\section*{The Condon assumption in the Miyakawa--Dexter energy-gap law}

The energy-gap law for phonon-assisted transfer treats the electronic coupling $J$ between donor and acceptor as a constant while the nuclei vibrate. This is the Condon assumption. We derive the law, mark the step that needs the assumption, and then let $J$ depend on the distance between the ions.

\subsection*{Model and conventions}

In state 1 the donor is excited, and in state 2 the acceptor. Their zero-phonon energies differ by $\Delta E=E_1-E_2=N\hbar\omega$, with $N$ a positive integer, so $1\to2$ is downhill. We use four premises.

\begin{enumerate}
\item All modes are harmonic, with one frequency $\omega$ in both states. Electronic excitation shifts their equilibrium positions.
\item Donor and acceptor shift different modes, with Huang--Rhys factors (relaxation energies in units of $\hbar\omega$) $g_D$ and $g_A$. Transfer undoes one shift and makes the other, so its Huang--Rhys factor is $S=g_D+g_A$.
\item The vibrations are thermal before transfer, with mean occupation $n=1/(e^{\hbar\omega/k_BT}-1)$.
\item $J$ is real and weak enough for the golden rule. Every vibronic resonance has the same normalised profile, narrow compared with $\hbar\omega$, whose peak value $\rho$ is independent of $N$ and $T$.
\end{enumerate}

The modes are degenerate, so we can rotate them until one coordinate, $x=b+b^\dagger$, carries the whole shift. We measure each coordinate in units of its zero-point amplitude and put $x=0$ midway between the two minima. With $K$ the kinetic energy, the Hamiltonians of this mode in the two states are
\begin{equation}
h_1=K+\frac{\hbar\omega}{4}\bigl(x+\sqrt S\bigr)^2,\qquad
h_2=K+\frac{\hbar\omega}{4}\bigl(x-\sqrt S\bigr)^2 .
\label{eq:h}
\end{equation}
Their eigenstates $|m,1\rangle$ and $|m',2\rangle$ have the real overlaps
\begin{equation}
F_{m'm}=\langle m',2|m,1\rangle=\langle m'|\,e^{\sqrt S\,(b-b^\dagger)}\,|m\rangle ,
\label{eq:F}
\end{equation}
where $|m\rangle$ is a number state of $b^\dagger b$. The downhill rate is
\begin{equation}
W=\frac{2\pi\rho}{\hbar}\sum_{i,f}p_i\,\bigl|\langle f|J|i\rangle\bigr|^2 .
\label{eq:golden}
\end{equation}
Here $i$ and $f$ are vibrational states of all modes, $p_i$ is the Boltzmann probability, and $f$ has $N$ more quanta than $i$. The uphill rate contains the same matrix elements with weights $p_f=p_i e^{-\Delta E/k_BT}$. The ratio of downhill to uphill rate is therefore $e^{\Delta E/k_BT}$, whatever the dependence of $J$ on the coordinates.

\subsection*{Where the assumption enters}

The Condon step replaces $J$ in Eq.~\eqref{eq:golden} by its value $J_0$ at the midway geometry and takes it out of the matrix element. All modes other than $x$ then keep their quantum numbers, and
\begin{equation}
W_C=\frac{2\pi\rho J_0^2}{\hbar}\sum_{m=0}^\infty p_m F_{m+N,m}^2,\qquad
p_m=\frac{n^m}{(n+1)^{m+1}} .
\label{eq:WC}
\end{equation}
To lowest order in $S$, Eq.~\eqref{eq:F} gives $F_{m+N,m}^2=(S^N/N!)\binom{m+N}{N}$. The thermal average of the binomial coefficient is $(n+1)^N$, so
\begin{equation}
W_C\simeq\frac{2\pi\rho J_0^2}{\hbar}\,\frac{S^N(n+1)^N}{N!} .
\end{equation}
Since $n/(n+1)=e^{-\hbar\omega/k_BT}$, the uphill rate has $n^N$ in place of $(n+1)^N$. Stirling's formula for large $N$, $N!\simeq\sqrt{2\pi N}\,(N/e)^N$, and $S=g_D(1+g_A/g_D)$ then give the gap law
\begin{equation}
W_C\simeq W_0\,e^{-\beta\Delta E},\qquad \beta=\alpha-\gamma ,
\label{eq:law}
\end{equation}
with $W_0=2\pi\rho J_0^2/(\hbar\sqrt{2\pi N})$ and
\begin{equation}
\alpha=\frac{1}{\hbar\omega}\left[\ln\frac{N}{g_D(n+1)}-1\right],\qquad
\gamma=\frac{1}{\hbar\omega}\ln\left(1+\frac{g_A}{g_D}\right).
\label{eq:ag}
\end{equation}

\subsection*{The first correction}

Let $J$ depend on the nuclei through the separation $R$ along the pair axis, as $J=J_0(R_0/R)^s$. Dipole--dipole coupling at fixed orientation has $s=3$. The separation is linear in the mode coordinates, so we can write
\begin{equation}
R=R_0+u\,\xi,\qquad \xi=x\cos\theta+y\sin\theta .
\end{equation}
Here $u$ is the zero-point amplitude of $R$, and $y$ is an unshifted mode orthogonal to $x$. The angle $\theta$ measures how much of the shift lies in the separation: transfer changes the equilibrium value of $R$ by $2u\sqrt S\cos\theta$. Expanding the coupling gives
\begin{equation}
J=J_0\left[1-\lambda\xi+\frac{s+1}{2s}\lambda^2\xi^2-\dots\right],\qquad
\lambda=\frac{su}{R_0}.
\label{eq:J}
\end{equation}

The term linear in $y$ changes the quantum number of $y$. It leads to final states that the constant term does not reach, so it first affects the rate at order $\lambda^2$. The term linear in $x$ reaches the same final states as the constant term and interferes with it.

To find its matrix element, note that Eq.~\eqref{eq:h} gives $h_2-h_1=-\hbar\omega\sqrt S\,x$. Between $\langle m',2|$ and $|m,1\rangle$ the left side equals $(m'-m)\hbar\omega F_{m'm}$, and hence
\begin{equation}
\langle m',2|x|m,1\rangle=-\frac{m'-m}{\sqrt S}\,F_{m'm}.
\label{eq:x}
\end{equation}
Every term of Eq.~\eqref{eq:WC} has $m'-m=N$. Each amplitude is thus multiplied by the same factor $1+\lambda N\cos\theta/\sqrt S$, which comes out of the thermal sum:
\begin{equation}
W=W_C\left[1+\delta_1+O(\lambda^2)\right],\qquad
\delta_1=\frac{2\lambda N\cos\theta}{\sqrt S}.
\label{eq:d1}
\end{equation}
This result rests on the four premises and on first order in $\lambda$. It uses neither small $S$ nor Stirling's formula.

The potential curves of Eq.~\eqref{eq:h}, raised by $E_1$ and $E_2$, cross at $x_c=-N/\sqrt S$. Equation~\eqref{eq:d1} therefore says that, to first order, $J$ is to be evaluated at the crossing. If the ions move apart on transfer ($\cos\theta>0$), the crossing lies at a separation below $R_0$ and the rate rises.

Because $\delta_1$ is proportional to $N=\Delta E/\hbar\omega$, it can be absorbed, to the same order, into the exponent of Eq.~\eqref{eq:law}:
\begin{equation}
\beta\to\alpha-\gamma+\delta\beta,\qquad
\delta\beta=-\frac{2\lambda\cos\theta}{\hbar\omega\sqrt S}.
\label{eq:db}
\end{equation}
The shift depends on neither the gap nor the temperature. The factors $(n+1)^N$ and $n^N$ are unchanged at this order.

\subsection*{The next term at zero temperature}

At $T=0$ every mode starts in its ground state. Using $x|0,1\rangle=|1,1\rangle-\sqrt S\,|0,1\rangle$ together with Eq.~\eqref{eq:x} gives $F_{N1}=(\sqrt S-N/\sqrt S)F_{N0}$ and then
\begin{equation}
\langle N,2|x^2|0,1\rangle=\left[1+\frac{N(N-1)}{S}\right]F_{N0}.
\end{equation}
Three contributions to $W/W_C$ are of order $\lambda^2$. The first is the square of the term linear in $x$. In the second, $y$ takes one quantum and $x$ takes $N-1$, with relative weight $F_{N-1,0}^2/F_{N0}^2=N/S$. The third is the interference of the $\xi^2$ term of Eq.~\eqref{eq:J} with the constant term, in which $\langle y^2\rangle=1$. Their sum is
\begin{equation}
\delta_2=\lambda^2\left\{\frac{N^2\cos^2\theta}{S}+\frac{N\sin^2\theta}{S}
+\frac{s+1}{s}\left[1+\frac{N(N-1)\cos^2\theta}{S}\right]\right\}.
\label{eq:d2}
\end{equation}

\subsection*{Size for a model of Eu$^{3+}\to$ Yb$^{3+}$ in Y$_2$O$_3$}

We represent the pair by two ions of equal mass $M$ in an oxide host, each oscillating independently at frequency $\omega$. Each has a mean-square zero-point displacement $\hbar/2M\omega$ along the axis, so $u=\sqrt{\hbar/M\omega}$.

All parameters are assumed, and the results belong to the model, not to the real material. We take $\hbar\omega$ = 50 meV and $N$ = 4, so that $\Delta E$ = 200 meV, with $g_D$ = 0.05, $g_A$ = 0.05, $M$ = 160 amu, $R_0$ = 0.4 nm and $s$ = 3. The angle $\theta$ is left free.

These inputs give $u$ = 2.29 pm and $\lambda$ = 0.0171. The coupling thus changes by 1.7\% over one zero-point amplitude, but the crossing lies 12.6 such amplitudes from the midpoint. For $\cos\theta=1$ it lies 28.9 pm below $R_0$, while the equilibrium separation changes by 1.45 pm. The table lists Eqs.~\eqref{eq:d1} and \eqref{eq:d2}.

\begin{center}
\begin{tabular}{rrrr}
\hline
$\cos\theta$ & $\delta_1$ (\%), any $T$ & $\delta_2$ (\%), $T=0$ & $1+\delta_1+\delta_2$, $T=0$\\
\hline
$1$ & $+43.4$ & $9.4$ & $1.53$\\
$1/2$ & $+21.7$ & $3.3$ & $1.25$\\
$0$ & $0$ & $1.2$ & $1.01$\\
$-1/2$ & $-21.7$ & $3.3$ & $0.82$\\
$-1$ & $-43.4$ & $9.4$ & $0.66$\\
\hline
\end{tabular}
\end{center}

At $\cos\theta=\pm1$ and $T=0$, the second-order term is 0.22 times the magnitude of the first. At $\cos\theta=0$ the first-order term vanishes, and $\delta_2$ is the leading correction.

The rate relative to its Condon value, $W/W_C$, is plotted against $\cos\theta$ for $N$ = 4, $S$ = 0.10 and $\lambda$ = 0.0171. To first order it is a straight line, the same at every temperature, that lies above the Condon value when the ions move apart on transfer and below it when they move together. At $T=0$ the second-order term lifts this line at every angle, most at $\cos\theta=\pm1$, so that the ratio runs from 0.66 to 1.53.

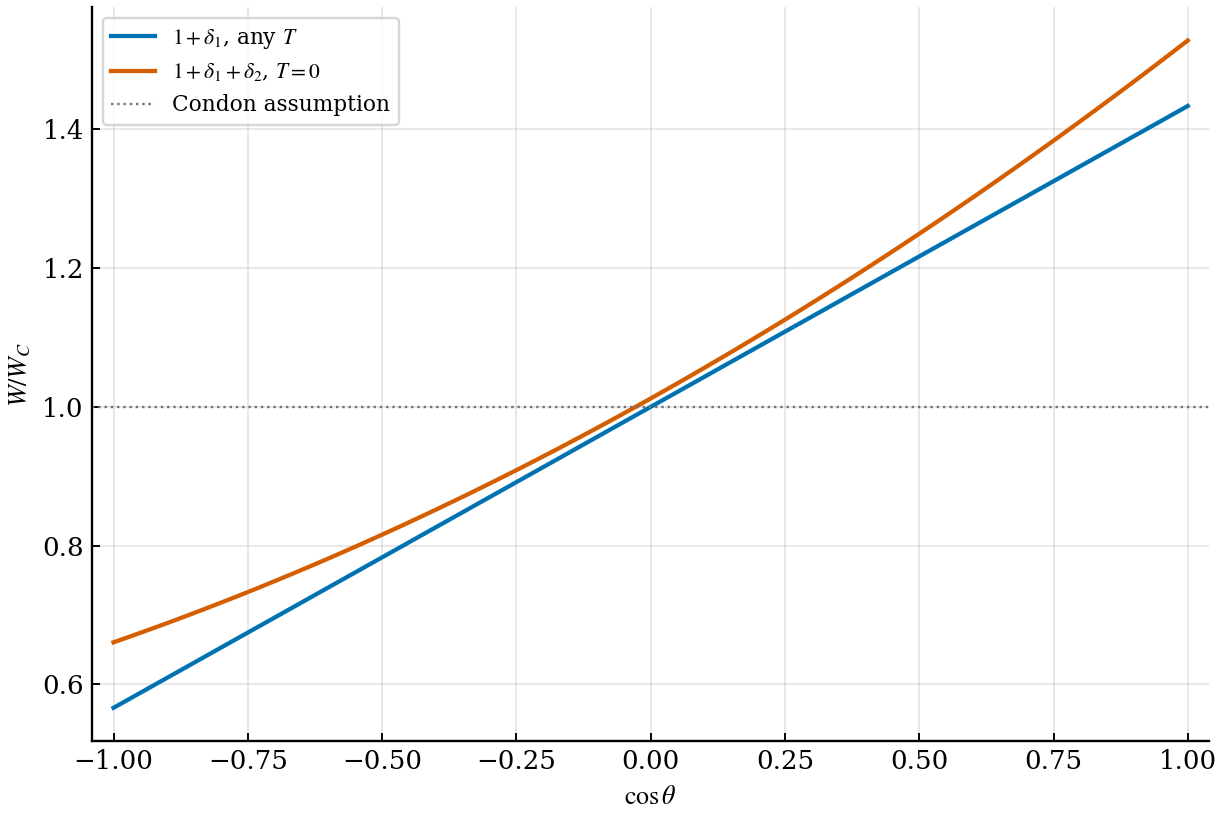

At 300 K the occupation is $n$ = 0.169, and Eq.~\eqref{eq:ag} gives $\alpha$ = 64.5 eV$^{-1}$ and $\gamma$ = 13.9 eV$^{-1}$, so $\beta$ = 50.7 eV$^{-1}$. By Eq.~\eqref{eq:db}, $|\delta\beta|$ is at most 2.17 eV$^{-1}$. To first order, dropping the Condon assumption therefore changes the model's gap coefficient by up to 4.3\% and its rate by up to 43\%, with the sign set by whether the ions move apart or together on transfer.